# Linear response in an auxiliary space: Woodbury identity and shifted poles

I want to replace the response equation in the space of all occupied–virtual pairs by one in a small auxiliary space, and to locate the singlet excitation energies there.

## Premises and conventions

- The ground state is closed-shell, with real orthonormal spatial orbitals in a finite basis. Indices $i,j$ are occupied, $a,b$ virtual. $N_p$ is the number of pairs $ia$.
- $\Delta_{ia}=\varepsilon_a-\varepsilon_i>0$. I write $\Delta$ for the diagonal matrix of these gaps.
- $\omega$ denotes an energy, $\hbar$ times the angular frequency. The drive is a weak, spin-independent local potential $v(\mathbf r)\cos(\omega t/\hbar)$, and I take the undamped steady response with $\omega\neq\Delta_{ia}$.
- The kernel $f(\mathbf r,\mathbf r')=\delta v_{\rm Hxc}(\mathbf r)/\delta n(\mathbf r')$ is real, symmetric and independent of frequency. Its pair matrix is
$$K_{ia,jb}=\iint \phi_i\phi_a(\mathbf r)\,f(\mathbf r,\mathbf r')\,\phi_j\phi_b(\mathbf r')\,d\mathbf r\,d\mathbf r'.$$
- This matrix factorises as $K=B^TMB$, where $B$ has $N_{\rm aux}$ rows and $N_p$ columns $B_{ia}$, and $M$ is real and symmetric. Hence the rank of $K$ is at most $N_{\rm aux}$. I don't need $M$ to be invertible.

## Step 1: the pair equation

Let $u(\mathbf r)\cos(\omega t/\hbar)$ be the total first-order potential, external plus induced. I write the perturbed orbital as $e^{-i\varepsilon_it/\hbar}(\phi_i+\sum_a c_{ia}(t)\phi_a)$. Mixing among occupied orbitals drops out of the density: orthonormality makes its coefficients antihermitian, while $\phi_i\phi_j$ is symmetric. To first order,
$$i\hbar\,\dot c_{ia}=\Delta_{ia}c_{ia}+u_{ia}\cos(\omega t/\hbar).$$

I insert $c_{ia}=x_{ia}e^{-i\omega t/\hbar}+y_{ia}e^{i\omega t/\hbar}$ and match the two exponentials:
$$x_{ia}=-\frac{u_{ia}}{2(\Delta_{ia}-\omega)},\qquad y_{ia}=-\frac{u_{ia}}{2(\Delta_{ia}+\omega)}.$$

Both are real, so $c_{ia}+c_{ia}^*=q_{ia}\cos(\omega t/\hbar)$ with
$$q_{ia}=2(x_{ia}+y_{ia})=-\frac{2\Delta_{ia}u_{ia}}{\Delta_{ia}^2-\omega^2}.$$

Two spins per orbital give the density amplitude $n_1=2\sum_{ia}\phi_i\phi_a q_{ia}$. The kernel turns it into an induced potential, so that
$$u=v+2Kq.$$

I eliminate $u$ and multiply by $2\Delta$:
$$(\Delta^2-\omega^2+4\Delta K)\,q=-2\Delta v.$$

The factor 4 is thus a 2 from spin times a 2 from the sum of the resonant and antiresonant amplitudes. With $q=\Delta^{1/2}s$, and after multiplying from the left by $\Delta^{-1/2}$, the matrix becomes symmetric:
$$(\Omega-\omega^2)\,s=-2\Delta^{1/2}v,\qquad \Omega=\Delta^2+4\Delta^{1/2}K\Delta^{1/2}.$$

The singlet excitation energies are the square roots of the eigenvalues of $\Omega$, when these are positive. For positive semidefinite $M$ they are, because then $\Omega$ is $\Delta^2$ plus a positive semidefinite matrix.

## Step 2: reduction to the auxiliary space

I define
$$G=2\Delta^{1/2}B^T,\qquad D=\Delta^2-\omega^2,$$
so that $\Omega-\omega^2=D+GMG^T$. I also define the $N_{\rm aux}\times N_{\rm aux}$ matrix
$$\Pi(\omega)=G^TD^{-1}G=4\sum_{ia}B_{ia}B_{ia}^T\frac{\Delta_{ia}}{\Delta_{ia}^2-\omega^2}.$$

To solve $(D+GMG^T)s=r$ for any right-hand side $r$, I introduce the auxiliary vector $\eta=MG^Ts$. The equation then reads
$$s=D^{-1}(r-G\eta).$$
Applying $MG^T$ to both sides closes the system for $\eta$:
$$\boxed{(1+M\Pi)\,\eta=MG^TD^{-1}r.}$$

This has $N_{\rm aux}$ unknowns. If $1+M\Pi$ is invertible, inserting $\eta$ gives the Woodbury identity
$$(D+GMG^T)^{-1}=D^{-1}-D^{-1}G(1+M\Pi)^{-1}MG^TD^{-1}.$$

The converse also holds. For $s=D^{-1}(r-G\eta)$ with this $\eta$,
$$(D+GMG^T)s=r-G\eta+G\,(MG^TD^{-1}r-M\Pi\eta)=r-G\eta+G\eta=r.$$
So a solution exists for every $r$, and the square matrix $D+GMG^T$ has the stated inverse.

**Polarisability.** For a field $\mathcal E\cos(\omega t/\hbar)$ along $z$, an electron of charge $-e$ has $v=e\mathcal E z$. The induced dipole amplitude is $-2e\sum_{ia}z_{ia}q_{ia}$. With $w=2\Delta^{1/2}z$, where $z$ is the vector of the $z_{ia}$, step 1 gives
$$\alpha(\omega)=e^2\,w^T(\Omega-\omega^2)^{-1}w.$$
The Woodbury identity turns this into
$$\alpha=e^2\left[w^TD^{-1}w-P^T(1+M\Pi)^{-1}MP\right],\qquad P=G^TD^{-1}w=4\sum_{ia}B_{ia}z_{ia}\frac{\Delta_{ia}}{\Delta_{ia}^2-\omega^2}.$$

## Step 3: the condition for shifted poles

I factor out $D$ and use Sylvester's theorem, $\det(1+XY)=\det(1+YX)$, with $X=D^{-1}G$ and $Y=MG^T$:
$$\det(\Omega-\omega^2)=\det D\;\det[1+M\Pi(\omega)].$$

Away from the bare gaps $\det D\neq0$. There $\omega^2$ is an eigenvalue of $\Omega$ if and only if
$$\boxed{\det[1+M\Pi(\omega)]=0.}$$

An eigenvalue that stays at some $\Delta_{ia}^2$ has to be counted separately. A pair with $B_{ia}=0$ is such a case. A root is a pole of $\alpha$ if an eigenvector belonging to it overlaps with $w$.

## Step 4: rank one with $M>0$

Now $N_{\rm aux}=1$, $M$ is a positive number, and $G$ is a column $g$ with entries $g_{ia}=2\Delta_{ia}^{1/2}B_{ia}$.

First I group pairs with equal gaps. In a group $k$ of $m$ pairs, the $m-1$ combinations orthogonal to $g$ don't feel the coupling and stay at $\Delta_k^2$. One combination remains, with $g_k^2=\sum_{ia\in k}g_{ia}^2$. I keep the $n$ groups with $g_k\neq0$, ordered as $\Delta_1<\dots<\Delta_n$. With $\lambda=\omega^2$ the condition is
$$F(\lambda)=1+M\sum_{k=1}^n\frac{g_k^2}{\Delta_k^2-\lambda}=0,\qquad F'(\lambda)=M\sum_k\frac{g_k^2}{(\Delta_k^2-\lambda)^2}>0.$$

I go through the intervals:

1. For $\lambda<\Delta_1^2$ every term is positive, so $F>1$ and there is no root.
2. Between $\Delta_k^2$ and $\Delta_{k+1}^2$, $F$ rises monotonically from $-\infty$ to $+\infty$. There is one root.
3. Above $\Delta_n^2$, $F$ rises from $-\infty$ towards 1. There is one root.

These are $n$ roots for $n$ coupled combinations, hence
$$\Delta_1<\omega_1<\Delta_2<\omega_2<\dots<\Delta_n<\omega_n.$$

**Why the groups add in phase at the top root.** From $(D+Mgg^T)a=0$ the eigenvector of root $j$ has components $a_k\propto g_k/(\Delta_k^2-\omega_j^2)$. The contribution of group $k$ to the overlap $g^Ta$ is therefore proportional to $g_k^2/(\Delta_k^2-\omega_j^2)$. For $j=n$ all denominators are negative and all groups add in phase. For $j<n$ the groups below and above the root contribute with opposite signs.

**Share of the strength.** Let $a_j$ be normalised, $a_j=C(\Delta^2-\omega_j^2)^{-1}g$. Normalisation gives $C^2=M/F'(\omega_j^2)$, and $F(\omega_j^2)=0$ gives $g^Ta_j=-C/M$. The share of root $j$ in $|g|^2=\sum_kg_k^2$ is
$$S_j=\frac{(g^Ta_j)^2}{|g|^2}=\frac{1}{M|g|^2F'(\omega_j^2)},\qquad\sum_jS_j=1,$$
where the sum follows from completeness of the $a_j$.

## Step 5: what binning does

I move each gap $\Delta_{ia}$ to the centre $\bar\Delta$ of its bin and keep $G$ fixed. Then $\Omega$ changes by the diagonal matrix $\bar\Delta^2-\Delta^2$ alone. By Weyl's inequality for symmetric matrices, no ordered eigenvalue moves by more than the largest diagonal change. If every gap lies within $h$ of its centre, then
$$|\bar\Delta^2-\Delta^2|=|\bar\Delta-\Delta|(\bar\Delta+\Delta)\le h(2\bar\Delta+h),$$
so each $\omega_j^2$ is displaced by at most $\beta=h(2\bar\Delta_{\max}+h)$.

## Numerical illustration: a silver storage node with binned transitions

I take a model of a metal nanocrystal that stores charge in a memory stack: 147 silver atoms holding one stored electron. I assume one active electron per atom, hence 148 active electrons with the stored one, and a closed shell. The surrounding oxide and the exchange–correlation part of the kernel are left out of the model.

**Coupling.** I assume that the induced dipole $p$ acts back through the field inside a uniformly polarised sphere of assumed radius $R=$ 0.85 nm. With polarisation $p/(4\pi R^3/3)$ this field is $-p/(4\pi\varepsilon_0R^3)$. The potential energy of an electron in it is $-epz/(4\pi\varepsilon_0R^3)$, and $p=-2e\sum_{jb}z_{jb}q_{jb}$. Comparison with $u=v+2Kq$ gives
$$K_{ia,jb}=z_{ia}Mz_{jb},\qquad M=\frac{e^2}{4\pi\varepsilon_0R^3}.$$
So the rank is one, $B_{ia}=z_{ia}$, and $M=$ 2.34 eV/nm². Here $w=g$ and $P=\Pi$, and the polarisability reduces to
$$\alpha=\frac{e^2\,\Pi}{1+M\Pi}.$$
At a bare gap $\Pi$ diverges and $\alpha$ tends to the finite value $e^2/M$: the old pole is gone.

**Weights.** The oscillator strength of a bin, both spins included, is $f_k=(4m_e/\hbar^2)\sum_{ia\in k}\Delta_{ia}z_{ia}^2$, so $g_k^2=\hbar^2f_k/m_e$. I assume the bin centres and the $f_k$ in the table, with the $f_k$ adding up to the number of active electrons. Then $M|g|^2=$ 26.4 eV², and I solve
$$1+\frac{\hbar^2M}{m_e}\sum_k\frac{f_k}{\Delta_k^2-\omega^2}=0.$$

| Bin $k$ | Centre $\Delta_k$ (eV) | $f_k$ | Root $\omega_k$ (eV) | Share $S_k$ |
|---|---|---|---|---|
| 1 | 1 | 70 | 1.65 | 0.00436 |
| 2 | 2 | 40 | 2.76 | 0.0140 |
| 3 | 3 | 20 | 3.77 | 0.0387 |
| 4 | 4 | 12 | 4.79 | 0.106 |
| 5 | 5 | 6 | 5.83 | 0.837 |

Each of the first four roots lies between its own bin and the next. The fifth lies 0.828 eV above the highest bin and carries more than half of the strength. It is the in-phase root of step 4.

How do the five roots move away from the bin centres as the coupling grows? The plot shows them with $M$ replaced by $\kappa M$, at the bin centres and $f_k$ of the table; at $\kappa=0$ each curve starts at its own $\Delta_k$. The lower four level off below the starting point of the next curve, while the fifth has no bin above it and keeps rising.

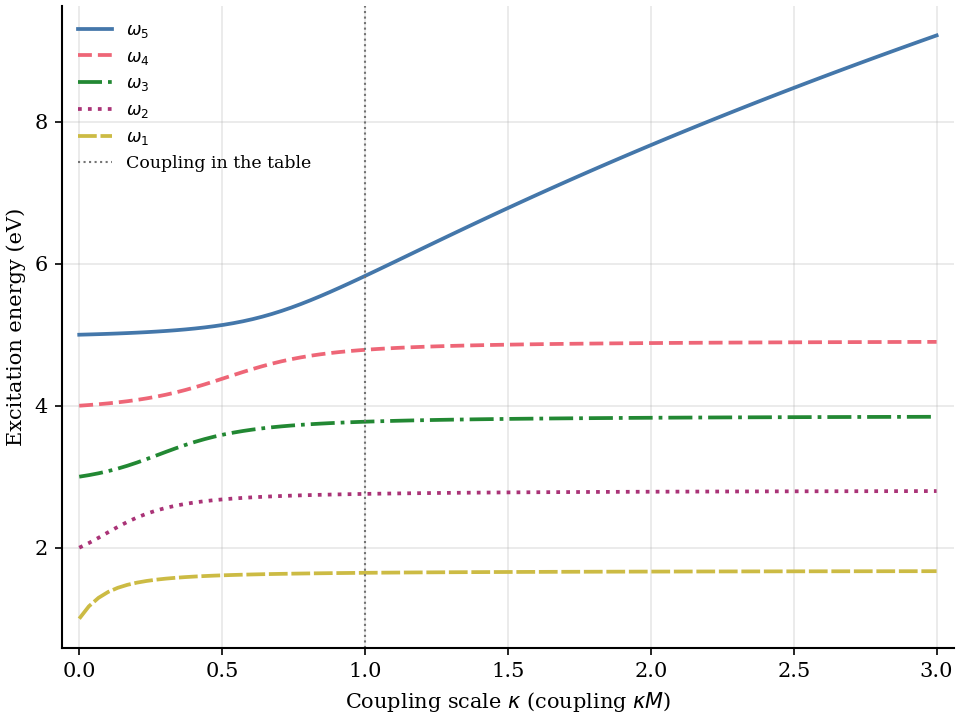

**Static limit.** At $\omega=0$ the polarisability volume $\alpha/(4\pi\varepsilon_0)$ is $R^3M\Pi(0)=$ 9.13 nm³ without coupling. With coupling it is $R^3M\Pi(0)/[1+M\Pi(0)]=$ 0.575 nm³.

**Binning bound.** For an assumed half-width $h=$ 0.5 eV, step 5 gives $\beta=$ 5.25 eV². For any distribution of the gaps within these bins, at the same oscillator strengths, the in-phase root of the model lies between 5.36 eV and 6.26 eV.